# Gaussian subthreshold charge of a junctionless body

**Body and axes.** An n-type semiconductor body of thickness $t$ lies between two identical gates at the same voltage $V_G$. The coordinate $x$ runs across the body from the midplane, so the surfaces are at $x=\pm t/2$. The donor density $N$ is uniform and all donors are ionised.

**Premises.**

- The body is long: in the section considered, the potential varies with $x$ alone.
- The source is grounded and the drain bias is low: the electron quasi-Fermi level is that of the source.
- Electrons are classical and obey Boltzmann statistics. Holes and interface charge are left out.

**Symbols.** $q>0$ is the elementary charge, $\varepsilon_s$ the absolute permittivity of the body, and $C_{ox}$ the insulator capacitance per area of one gate. The potential $\phi$ is zero where the electron density $n$ equals $N$:

$$n(x)=N\,e^{q\phi(x)/kT}.$$

The flat-band voltage $V_{FB}$ is the gate voltage that gives $\phi=0$ throughout the body. The mobile sheet density $n_s$ is $n$ integrated over the full thickness; it counts the electrons controlled by both gates, per area of one side.

## Problem 1. Potential of the depleted body

Leave the electrons out of the space charge. Find $\phi(x)$ in terms of its midplane value $\phi_0$, and the drop from midplane to surface.

**Solution.** The space charge is $+qN$, so Poisson's equation reads

$$\phi''=-\frac{qN}{\varepsilon_s}.$$

The two gates are identical, hence $\phi'(0)=0$. Integrating twice,

$$\phi(x)=\phi_0-\frac{qN}{2\varepsilon_s}x^2 .$$

The midplane is the potential maximum, so electrons are densest there. The drop to either surface is

$$\phi_0-\phi(t/2)=\frac{qNt^2}{8\varepsilon_s}.$$

Multiply the profile by $q/kT$ and define the Debye length $L_D$ of the doping:

$$\frac{q\phi(x)}{kT}=\frac{q\phi_0}{kT}-\frac{x^2}{2L_D^2},\qquad L_D^2=\frac{\varepsilon_s kT}{q^2N}.$$

In units of $kT/q$ the drop is $t^2/(8L_D^2)$.

## Problem 2. From gate voltage to midplane potential

Express $\phi_0$ through $V_G$, and define a threshold $V_T$ so that the relation has no further constant.

**Solution.** At the surface $x=t/2$ the outward displacement is

$$-\varepsilon_s\phi'(t/2)=\frac{qNt}{2}.$$

This is the donor charge of half the body, as Gauss's law requires. The displacement is continuous into the insulator, so the potential falls by a further $qNt/(2C_{ox})$ on the way to the gate. Measured from flat band,

$$V_G-V_{FB}=\phi(t/2)+\frac{\varepsilon_s}{C_{ox}}\phi'(t/2)=\phi(t/2)-\frac{qNt}{2C_{ox}}.$$

Insert the surface potential from Problem 1:

$$V_G-V_{FB}=\phi_0-\frac{qNt^2}{8\varepsilon_s}-\frac{qNt}{2C_{ox}}.$$

Define

$$V_T=V_{FB}-\frac{qNt}{2C_{ox}}-\frac{qNt^2}{8\varepsilon_s}.$$

Then

$$\phi_0=V_G-V_T .$$

$V_T$ is the gate voltage at which the parabola of the depleted body reaches $\phi=0$ at the midplane. "Below full depletion" means $V_G<V_T$. In this range the midplane follows the gate one to one: the donor charge is fixed, so the drops across insulator and body do not change with $V_G$.

## Problem 3. The sheet density

Find $n(x)$ and $n_s$ for $V_G<V_T$.

**Solution.** Put the potential into the Boltzmann relation:

$$n(x)=N\,e^{q(V_G-V_T)/kT}\,e^{-x^2/(2L_D^2)} .$$

A parabolic potential gives a Gaussian density. Its standard deviation, before truncation by the surfaces, is $L_D$. The gate voltage sets its height and leaves its shape alone.

For the integral over the body, substitute $x=\sqrt2\,L_D\,z$:

$$\ell\equiv\int_{-t/2}^{t/2}e^{-x^2/(2L_D^2)}dx
=2\sqrt2\,L_D\int_0^{t/(2\sqrt2L_D)}e^{-z^2}dz .$$

With $\int_0^a e^{-z^2}dz=\tfrac{\sqrt\pi}{2}\,\mathrm{erf}(a)$,

$$\ell=\sqrt{2\pi}\,L_D\,\mathrm{erf}\!\left(\frac{t}{2\sqrt2\,L_D}\right).$$

The result is

$$\boxed{\,n_s=N\sqrt{2\pi}\,L_D\,e^{q(V_G-V_T)/kT}\,\mathrm{erf}\!\left(\frac{t}{2\sqrt2\,L_D}\right)}$$

or $n_s=N\ell\,e^{q(V_G-V_T)/kT}$. The length $\ell$ is the thickness of a uniform layer that has the midplane density and holds the same number of electrons.

## Problem 4. Limits, swing and position of the charge

(a) Find $\ell$ for thin and thick bodies. (b) Find the gate voltage step that changes $n_s$ tenfold. (c) Find the mean square distance of the electrons from the midplane. (d) State what a small drain voltage $V_D>0$ does to the local $n_s$.

**Solution.**

(a) For $t\ll L_D$ expand the exponential under the integral:

$$\ell=t\left(1-\frac{t^2}{24L_D^2}+\dots\right).$$

The thin body is filled evenly, with $n_s\to Nt\,e^{q(V_G-V_T)/kT}$. For $t\gg L_D$ the error function tends to 1 and $\ell\to\sqrt{2\pi}\,L_D$. Extra thickness then adds no electrons at fixed $V_G-V_T$.

The thin-body and thick-body limits of $\ell$ in (a) are plotted together with the full expression against the body thickness, with both lengths in units of $L_D$. The full curve leaves the line $\ell=t$ and levels off at $\sqrt{2\pi}\,L_D$. The two limits cross at $t=\sqrt{2\pi}\,L_D$, where the full $\ell$ is 79 % of their common value.

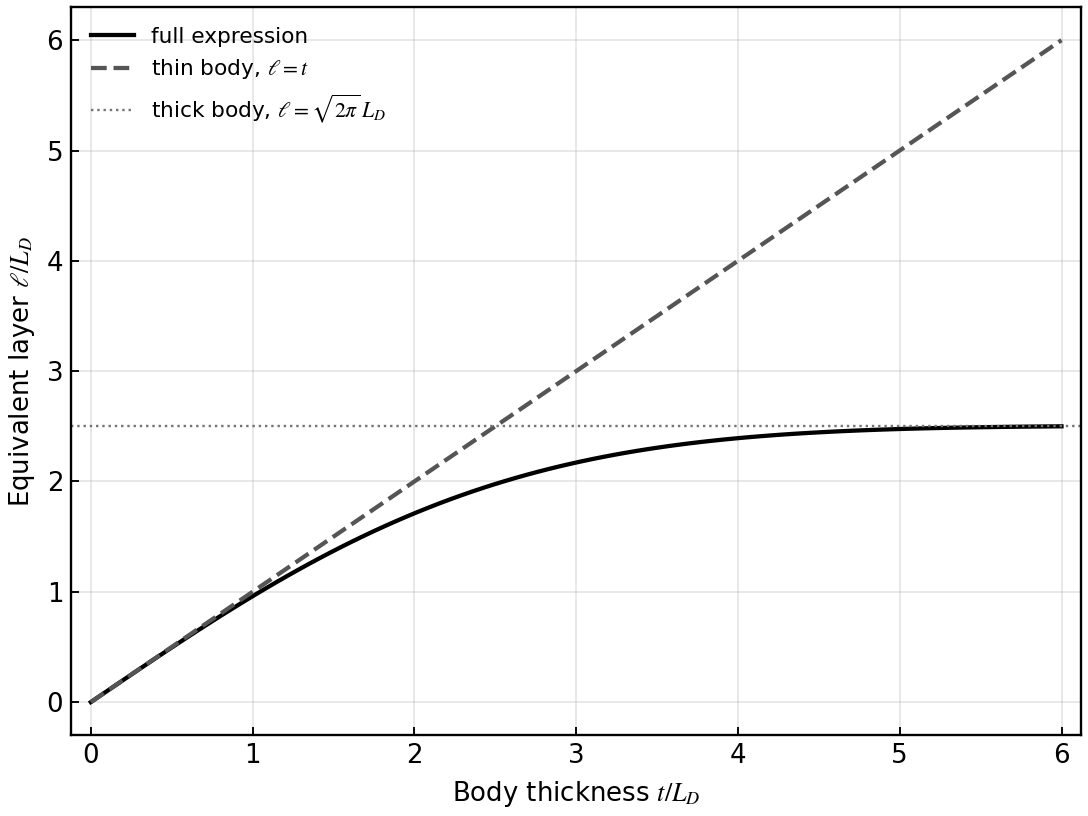

(b) At fixed $t$, the gate voltage enters through the exponential factor, so

$$S=\left(\frac{d\log_{10}n_s}{dV_G}\right)^{-1}=\frac{kT}{q}\ln 10 .$$

Neither thickness, doping nor insulator appears in $S$.

(c) Integrate by parts, using $x\,e^{-x^2/(2L_D^2)}=-L_D^2\,\frac{d}{dx}e^{-x^2/(2L_D^2)}$:

$$\int_{-t/2}^{t/2}x^2e^{-x^2/(2L_D^2)}dx=L_D^2\left(\ell-t\,e^{-t^2/(8L_D^2)}\right).$$

Division by $\ell$ gives

$$\langle x^2\rangle=L_D^2\left(1-\frac{t}{\ell}\,e^{-t^2/(8L_D^2)}\right).$$

Truncation by the surfaces makes the root mean square distance smaller than $L_D$.

(d) Let the quasi-Fermi potential at a section be $V$, with $0\le V\le V_D$. The Boltzmann relation becomes $n=N e^{q(\phi-V)/kT}$. The depleted potential contains no electron charge and stays as it was. Hence the local $n_s$ is the boxed value times $e^{-qV/kT}$, a factor between $e^{-qV_D/kT}$ and 1. For $qV_D\ll kT$ the factor tends to 1, which is the low-bias premise.

## Problem 5. What the neglected electron charge can do

Restore the electrons in Poisson's equation, with $V_G$ unchanged. Bound the true sheet density from both sides.

**Solution.** Mark the depleted solution by a subscript $d$, and write $u_G=q(V_G-V_T)/kT$. The full equation is

$$\phi''=-\frac{qN}{\varepsilon_s}\left(1-\frac nN\right).$$

Let $\delta(x)=q(\phi_d-\phi)/kT$. Subtracting the two Poisson equations,

$$\delta''=-\frac{n}{N L_D^2}<0,\qquad \delta'(0)=0 .$$

Therefore $\delta$ falls from the midplane to the surface, where

$$\delta'(t/2)=-\frac{n_s}{2NL_D^2}.$$

Both solutions obey the gate relation of Problem 2 in its form with $\phi'(t/2)$. Its difference gives

$$\delta(t/2)=-\frac{\varepsilon_s}{C_{ox}}\delta'(t/2)=\frac{q^2n_s}{2kT\,C_{ox}}>0 .$$

So $\delta>0$ throughout the body. Since $n=n_d\,e^{-\delta}$, the electron density is below the Gaussian one at every $x$. This is the upper bound.

For the lower bound, find the largest value of $\delta$, which is at the midplane. Integrating $\delta''$ twice,

$$\delta(0)=\frac{q^2n_s}{2kT\,C_{ox}}+\frac{1}{NL_D^2}\int_0^{t/2}\left(\frac t2-x\right)n\,dx .$$

Now use $n<n_d\le N e^{u_G}$ in both terms:

$$\delta(0)<K e^{u_G},\qquad K=\frac{q^2Nt}{2kT\,C_{ox}}+\frac{t^2}{8L_D^2}=\frac{q(V_{FB}-V_T)}{kT}.$$

With $n_{s,d}$ for the boxed expression,

$$\exp\!\left(-K e^{u_G}\right)<\frac{n_s}{n_{s,d}}<1 .$$

Because $1-e^{-y}\le y$, the shortfall relative to the boxed value is below a chosen fraction $\eta$ if

$$V_T-V_G\ \ge\ \frac{kT}{q}\ln\frac K\eta .$$

This turns "below full depletion" into a voltage margin. At given temperature and $\eta$, this sufficient margin grows with the distance $V_{FB}-V_T$ between flat band and threshold.

## Problem 6. Sensitivity to thickness

Two bodies differ slightly in $t$ and share $V_G$, $V_{FB}$, $N$ and $C_{ox}$. Find the relative change of $n_s$ per change of thickness.

**Solution.** Take the logarithm of $n_s=N\ell\,e^{q(V_G-V_T)/kT}$ and differentiate at fixed $V_G$:

$$\frac{d\ln n_s}{dt}=-\frac{q}{kT}\frac{dV_T}{dt}+\frac1\ell\frac{d\ell}{dt}.$$

The threshold of Problem 2 gives

$$-\frac{dV_T}{dt}=\frac{qN}{2C_{ox}}+\frac{qNt}{4\varepsilon_s}.$$

Each limit of the integral $\ell$ moves by half the change of $t$, so $d\ell/dt=e^{-t^2/(8L_D^2)}$. Together,

$$\frac{d\ln n_s}{dt}=\frac{q^2N}{2kT\,C_{ox}}+\frac{t}{4L_D^2}+\frac{e^{-t^2/(8L_D^2)}}{\ell}.$$

All three terms are positive: at fixed gate voltage the thicker body holds more subthreshold charge. The first two terms come from the threshold shift, the third from the added space at the surfaces.

For a finite step from $t_1$ to $t_2$ the ratio is

$$\frac{n_s(t_2)}{n_s(t_1)}=\frac{\ell(t_2)}{\ell(t_1)}\,\exp\!\left[\frac{q}{kT}\bigl(V_T(t_1)-V_T(t_2)\bigr)\right].$$

## Problem 7. A germanium fin

A long germanium fin, gated on its two side faces, is 15 nm thick and has a donor density of 3 × 10¹⁸ cm$^{-3}$. The temperature is 300 K. The static dielectric constant of germanium is 16.2 (compiled value, Ioffe Institute). The gate insulator is a model layer with an assumed relative permittivity of 20 and an assumed thickness of 5 nm. The premises listed at the start hold.

(a) Find $L_D$ and the shape of the electron distribution. (b) Find the distance from flat band to threshold. (c) Find $n_s$ at a gate voltage 0.2 V below $V_T$, and bound the effect of the neglected electron charge. (d) Find the change of $n_s$ at the same $V_G$ if the fin is 1 nm thicker.

**Solution.**

(a) The thermal voltage $kT/q$ is 25.9 mV. With $\varepsilon_s$ equal to the dielectric constant times $\varepsilon_0$,

$$L_D=\sqrt{\frac{\varepsilon_s kT}{q^2N}}$$

is 2.78 nm. The Gaussian has a full width at half maximum of $2\sqrt{2\ln2}\,L_D$, or 6.54 nm, which fits inside the fin. The surface density is 0.0261 times the midplane density. The error function is 0.993, and the equivalent uniform layer $\ell$ is 6.91 nm thick. The root mean square distance from the midplane is 2.70 nm.

(b) The two parts of $V_{FB}-V_T$ are:

| Part | Expression | Value (mV) |
|---|---|---|
| Body | $qNt^2/(8\varepsilon_s)$ | 94.2 |
| Insulator, assumed layer | $qNt/(2C_{ox})$ | 102 |
| Sum | $V_{FB}-V_T$ | 196 |

In units of the thermal voltage the sum is $K$, equal to 7.58.

(c) The midplane density is $N e^{q(V_G-V_T)/kT}$, or 1.31 × 10¹⁵ cm$^{-3}$. Multiplying by $\ell$,

$$n_s=N\ell\,e^{q(V_G-V_T)/kT}$$

is **9.06 × 10⁸ cm$^{-2}$**. A gate step of 59.5 mV changes it tenfold.

By Problem 5, the sheet density with electron charge included is lower than this by less than 0.33 %. A shortfall below 1 % is assured from a margin of 171 mV below $V_T$ onward, and the chosen gate voltage satisfies this. The margin and the bound rest on the assumed insulator. The value of $n_s$ at given $V_G-V_T$ does not, because $C_{ox}$ enters the boxed formula through $V_T$ alone.

(d) The thicker fin has a threshold lower by 19.8 mV. With the finite-step ratio of Problem 6, its sheet density at the same $V_G$ is 2.15 times that of the original fin. The factor from $\ell$ is 1.003, and the remaining factor, 2.15, comes from the threshold shift. In this model fin the thickness therefore acts on the subthreshold charge mainly through $V_T$.